Student: Direct RPA writes the correlation energy as a frequency integral of ln(1+s) − s, summed over the eigenvalues s of a response matrix. A σ-functional replaces that function by another one, h(s). What stops me from choosing any h I like?

Lecturer: Two requirements, one from scaling the density and one from separating a system into fragments. We use Hartree atomic units, the interaction v = 1/|r − r′|, and imaginary frequencies iω with ω ≥ 0. Take first a finite closed-shell system with real Kohn–Sham orbitals, and keep a finite number M of transitions μ from an occupied orbital i to an empty orbital a. Each has an energy Δ_μ = ε_a − ε_i > 0 and a pair density ρ_μ = φ_i φ_a. The Kohn–Sham response is

χ₀(r,r′,iω) = −Σ_μ d_μ(ω) ρ_μ(r) ρ_μ(r′),  d_μ = 4Δ_μ/(Δ_μ² + ω²).  (1)

The 4 counts two spins and the resonant and antiresonant terms. With s_j the eigenvalues of S = −v^(1/2) χ₀ v^(1/2), define

E[n] = (1/2π) ∫₀^∞ dω Σ_j h(s_j(ω)).  (2)

We assume that h is continuous for s ≥ 0 and is the same function for every system. Direct RPA, or dRPA, has h = ln(1+s) − s.

Student: But S acts on an infinite-dimensional space. Why should that sum exist?

Lecturer: By (1), S = BB†, where B has the M columns √d_μ v^(1/2)ρ_μ. Its nonzero eigenvalues are those of the M × M matrix A = B†B:

A_μν = √d_μ V_μν √d_ν,  V_μν = ∫∫ ρ_μ(r) ρ_ν(r′)/|r − r′| d³r d³r′.  (3)

All its other eigenvalues vanish, and there are infinitely many of them, so the sum requires h(0) = 0. With that condition we may sum over the eigenvalues of A. They are nonnegative because A = B†B, and they are bounded by Tr A at ω = 0. At large ω the matrix ω²A tends to a constant matrix of the same rank, so the nonzero eigenvalues fall as ω⁻².

Student: Now you will compress the density to n_g(r) = g³n(gr). The Coulomb and kinetic energies scale differently, so how can the result be simple?

Lecturer: The difference goes into the coupling constant. Let T be the kinetic energy and W the electron repulsion. Suppose Ψ is the ground state of T + (λ/g)W in a potential U(r) that produces the density n. Replace every coordinate r by gr and renormalise. The kinetic operator brings a factor g² and the repulsion a factor g, so the new function is the ground state of T + λW in the potential g²U(gr), and its density is n_g. The whole spectrum is multiplied by g², and each transition density ρ(r) becomes g³ρ(gr).

At λ = 0 this is the Kohn–Sham system. Keeping the same M transitions, we have Δ_μ → g²Δ_μ, and a change of variables in (3) gives V_μν → gV_μν. Also

4g²Δ_μ/(g⁴Δ_μ² + ω²) = d_μ(ω/g²)/g².

The matrix A thus gains a factor g from V and a factor 1/g² from the two square roots:

s_j[n_g](ω) = s_j[n](ω/g²)/g.  (4)

Insert this in (2) and take ω/g² as the integration variable:

E[n_g] = (g²/2π) ∫₀^∞ dω Σ_j h(s_j(ω)/g).  (5)

Here and below s_j belongs to the unscaled density.

Student: The kinetic energy grows as g² and exchange as g. Why should I demand that correlation stays finite?

Lecturer: Define E_c(λ;n) as the expectation value of T + λW in the interacting ground state minus that in the Kohn–Sham determinant of the same density. The scaling just shown gives

E_c(1;n_g) = g² E_c(1/g;n).

Assume a nondegenerate ground state that can be expanded in λ at fixed density, the premise of Görling–Levy perturbation theory. The determinant minimises ⟨T⟩ at that density, so ⟨T⟩ changes at second order in λ. The change of ⟨W⟩ starts at first order and is multiplied by λ. Hence E_c(λ;n) = λ²E₂ + O(λ³), and E_c(1;n_g) tends to the constant E₂. We require a finite limit of (2) as well.

Student: Then you will expand h in a Taylor series. What if I choose s^(3/2)?

Lecturer: Allow any power. Suppose h(s)/s^p tends to a constant a_p ≠ 0 as s → 0, with p > 0. The integrand of (2) then falls as ω^(−2p), so the energy exists for p > 1/2 and diverges otherwise. For p > 1/2 the number

I_p = (1/2π) ∫₀^∞ dω Σ_j s_j^p

is finite and positive. The eigenvalues are bounded and h is continuous, so for g ≥ 1 the quantity g^p |h(s_j/g)| is at most a constant times s_j^p. Dominated convergence applied to (5) gives

E[n_g]/g^(2−p) → a_p I_p  as g → ∞.  (6)

For p < 2 the energy diverges, and your choice diverges as √g. For p > 2 it tends to zero. A finite limit therefore needs p ≥ 2, and a finite nonzero limit needs

h(s) = a₂s² + o(s²).  (7)

Student: Could a very small linear term be tolerated? And does the argument fix a₂?

Lecturer: The two integrals we need are

∫₀^∞ d_μ dω = 2π,  ∫₀^∞ d_μ d_ν dω = 8π/(Δ_μ + Δ_ν).

Since Σ_j s_j = Tr A and Σ_j s_j² = Tr A², they give

I₁ = Σ_μ V_μμ,  I₂ = 4 Σ_μν V_μν²/(Δ_μ + Δ_ν).  (8)

A term a₁s adds g a₁I₁ to the energy, which is unbounded however small the nonzero a₁ is. Finiteness leaves a₂ free. If you ask in addition that the limit be the direct second-order energy, −2 Σ_μν V_μν²/(Δ_μ + Δ_ν), then (8) fixes a₂ = −1/2. That is the coefficient in ln(1+s) − s = −s²/2 + s³/3 − …

Student: Size consistency worries me more. Your h is nonlinear, so why should the energies of two fragments add?

Lecturer: Because h acts on each eigenvalue separately. Take closed-shell fragments X and Y and let their distance grow. Assume that the orbitals and levels tend to those of the isolated fragments, and that every occupied level stays below every empty level of either fragment by a fixed gap. Orbitals that become degenerate are kept or dropped together. We may then localise them on the fragments, which in the limit is an orthogonal transformation of A.

There are three kinds of transition: within X, within Y, and from one fragment to the other. The pair densities of the third kind vanish in the limit, and their rows and columns of V vanish with them. The Coulomb integrals between a pair density on X and one on Y also tend to zero. So A tends to a block-diagonal matrix with blocks A_X, A_Y and 0. The eigenvalues of a symmetric matrix depend continuously on its entries, and h is continuous, so

Σ_j h(s_j) → Tr h(A_X) + Tr h(A_Y) + M′h(0),  (9)

where M′ counts the transitions between fragments. The last term vanishes because h(0) = 0.

Student: That holds at one frequency. You still have to integrate, and h = √s vanishes at zero without giving any finite energy.

Lecturer: Yes, the integral needs a further premise. Assume |h(s)| ≤ Cs on the bounded range of the eigenvalues, with C a constant; this follows from (7). Then the sum in (9) is bounded in magnitude by C Σ_μ d_μ V_μμ. The transition energies stay finite and above the gap Δ_min, so this is at most a constant times 1/(Δ_min² + ω²), independently of the distance. That bound is integrable, and dominated convergence gives

E[X and Y] → E[X] + E[Y].  (10)

Student: Perhaps the two requirements are then the same one in different forms.

Lecturer: They are different. Within the form (2), condition (7) implies (10), but the converse fails: the choice h = s satisfies (10), yet its energy grows as g. Outside that form, a finite limit does not imply additivity either. To see this, replace the sum in (2) by (Tr A)². By (4) the resulting energy does not change with g, so its limit is finite. For separated fragments, however, the integrand contains the positive cross term 2 Tr A_X Tr A_Y, and additivity fails.

Student: Suppose I approximate the kernel by a power series and leave h alone. Must I impose all this by hand?

Lecturer: Scaling restricts the series, and the conditions on h follow. We use the adiabatic-connection fluctuation–dissipation theorem, with the density held fixed for couplings λ from 0 to 1. If χ_λ is the response at coupling λ and S_λ = −v^(1/2) χ_λ v^(1/2), the theorem reads

E_c = (1/2π) ∫₀^∞ dω ∫₀¹ dλ Tr(S_λ − S).  (11)

The Hartree-exchange-correlation kernel f_λ is defined by the Dyson equation χ_λ = χ₀ + χ₀ f_λ χ_λ. Make the ansatz f_λ = v^(1/2) F(λ,S) v^(1/2). Here F(λ,s) is one continuous function for all systems, has a power series about the origin, and obeys 1 + sF > 0. Multiplying the Dyson equation by −v^(1/2) on the left and v^(1/2) on the right gives S_λ = S − SFS_λ. So S_λ shares the eigenvectors of S and has the eigenvalues s/(1 + sF).

The Lehmann sum for χ_λ has the form of (1), built from interacting excitation energies and transition densities. The steps that led to (4) therefore apply to it: apart from the dilation of coordinates, S_λ at n_g and ω equals 1/g times S_(λ/g) at n and ω/g². Requiring this of the ansatz gives

(s/g)/[1 + (s/g)F(λ,s/g)] = (1/g) s/[1 + sF(λ/g,s)],

that is, F(λ,s/g) = gF(λ/g,s). A term λ^l s^m gains g^(−m) on the left and g^(1−l) on the right, so its coefficient must vanish unless l = m + 1. More generally, setting g = λ and replacing s by λs gives F(λ,s) = λF(1,λs). Hence

sF(λ,s) = K(λs),  K(x) = xF(1,x) = b₁x + b₂x² + …  (12)

Student: So the coupling and the eigenvalue appear as a product. What does that do to h?

Lecturer: Put (12) in (11) and substitute x = λs. The energy takes the form (2), with

h(s) = ∫₀¹ dλ [s/(1 + K(λs)) − s] = −∫₀^s dx K(x)/(1 + K(x)).  (13)

Since K/(1 + K) = b₁x + (b₂ − b₁²)x² + …, we obtain

h(s) = −b₁s²/2 + (b₁² − b₂)s³/3 + …  (14)

The constant and linear terms are absent. Every such kernel thus has a finite high-density limit and is size consistent under our premises. The direct second-order limit requires b₁ = 1 and puts no condition on the higher coefficients. The Hartree kernel, K = x, returns dRPA.

Student: The electron gas has no gap and infinitely many transitions. Your proof of a finite limit doesn't cover it.

Lecturer: It doesn't, and we must take the limit again. For the unpolarised gas, n = k_F³/(3π²), and S is diagonal in plane waves with eigenvalues s = −v(q)χ₀(q,iω), where v(q) = 4π/q². Put z = q/(2k_F) and u = ω/(qk_F). Lindhard's result is χ₀ = −(k_F/π²)L, with

L(z,u) = 1/2 + [(1 − z² + u²)/(8z)] ln[((1+z)² + u²)/((1−z)² + u²)] − (u/2)[arctan((1+z)/u) + arctan((1−z)/u)].

Therefore

s = tL(z,u)/z²,  t = 1/(πk_F).  (15)

Scaling sends k_F to gk_F and divides s by g at fixed z and u, in agreement with (4). The sum over eigenvalues per electron becomes (1/n)∫d³q/(2π)³. With q²dq = 8k_F³z²dz and dω = 2zk_F²du, the energy per electron is

ε = ∫₀^∞ e(z) dz,  e(z) = (12k_F²/π) z³ ∫₀^∞ du h(tL/z²).  (16)

We need three properties of L. It is positive and at most its static value, which is at most 1. The f-sum rule bounds it by 1/(3u²). Its frequency integral is π/(6z) times the structure factor of the free gas:

∫₀^∞ L du = (π/4)(1 − z²/3) for z ≤ 1, and π/(6z) for z ≥ 1.  (17)

Now assume, for all s ≥ 0, that |h| ≤ Cs and |h − a₂s²| ≤ Cs³. Use L³ ≤ L and the fact that (17) is at most π/4. With J(z) = ∫₀^∞ L² du, the two assumptions give

|e(z)| ≤ 3Cz/(π²t),  (18)

|e(z) − 12a₂J(z)/(π³z)| ≤ 3Ct/(π²z³).  (19)

By (19), e(z) has the finite limit 12a₂J(z)/(π³z) at each fixed z > 0 as t → 0.

Student: But that limit goes as 1/z, and I cannot integrate it down to zero.

Lecturer: Split the integral at z = √t. Below that point, (18) bounds the contribution by 3C/(2π²). Above it, the right side of (19) integrates to 3C/(2π²) too. Hence

ε = (12a₂/π³) ∫ J(z) dz/z + a bounded remainder,

with the integral running from √t to ∞. It converges at large z because J ≤ π/(6z) there. As z → 0,

L → 1 − u arctan(1/u) = ∫₀¹ dx x²/(x² + u²),

and the bounds 1 and 1/(3u²) let us take this limit inside J. Write the square as a double integral over x and y and integrate over u first:

J(0) = (π/2) ∫₀¹∫₀¹ dx dy xy/(x + y) = (π/3)(1 − ln 2).

For the last step, take twice the region y < x and put y = wx. The double integral becomes 2∫₀¹x²dx ∫₀¹dw w/(1 + w) = (2/3)(1 − ln 2). The integral of J/z grows as J(0) ln(1/√t) = (J(0)/2) ln(πk_F), so

ε/ln k_F → 2a₂(1 − ln 2)/π²  as k_F → ∞.  (20)

In the gas, an h that starts as a₂s² with a₂ ≠ 0 and obeys the two bounds assumed for (18) and (19) gives a finite limit at each z and a logarithm in the total. The coefficient of that logarithm is fixed by a₂.

Student: Show me numbers for a kernel other than the Hartree one.

Lecturer: Take the model K(x) = x/(1 + βx) with β ≥ 0, which has b₁ = 1 and b₂ = −β. Put c = 1 + β. Then K/(1 + K) = x/(1 + cx), and (13) gives

h(s) = [ln(1 + cs) − cs]/c².  (21)

Its derivative obeys |h′| ≤ 1 and 0 ≤ h′ + s ≤ cs², so both assumptions behind (18) and (19) hold with a₂ = −1/2. Comparing (21) with (5) at g = 1/c shows that this model equals dRPA at a lower density. In terms of r_s, defined by k_F = (9π/4)^(1/3)/r_s, the model at r_s is dRPA at cr_s.

Choose the assumed value β = 1 and evaluate (16) at z = 0.5, that is, at q = k_F. To see a violation of (7), also consider adding to h a term a₁s with an assumed a₁ = 0.01. By (16) and (17), for z ≤ 1 it adds 3a₁k_F z(1 − z²/3)/π to e(z). The values of e(z), in hartree per electron, are:

r_s = 2: dRPA −0.0683, model −0.0534, added linear term 0.00420
r_s = 1: dRPA −0.0804, model −0.0683, added linear term 0.00840
r_s = 0.1: dRPA −0.0974, model −0.0951, added linear term 0.0840
r_s = 0.01: dRPA −0.0996, model −0.0994, added linear term 0.840

The model entry at r_s = 1 equals the dRPA entry at r_s = 2, as scaling requires. Both approach the limit given by (19), −0.0999 hartree, and in the last row both lie within one percent of it. The linear term grows in proportion to k_F and in that row exceeds either of them in magnitude. After integration over z, dRPA and the model have the same leading high-density behaviour by (20): ε changes by −0.0311 hartree per electron for each unit increase of ln k_F.

The dRPA and model curves of e(z) against r_s level off at the same high-density limit, while dRPA with the added linear term turns upward and changes sign as r_s falls. All three are drawn at z = 0.5, with β = 1 in the model and a₁ = 0.01 in the linear term. On the logarithmic axis, the model curve is the dRPA curve shifted toward smaller r_s by the factor c = 2.

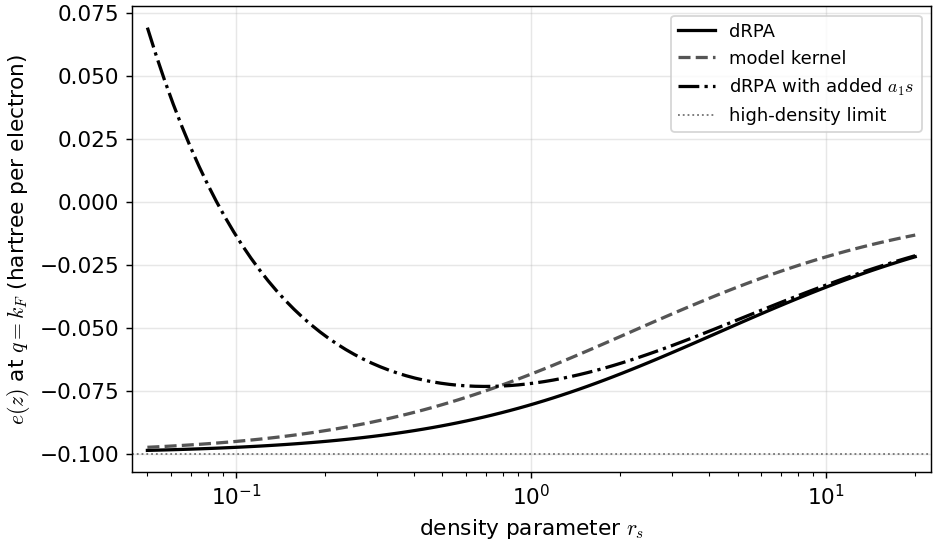

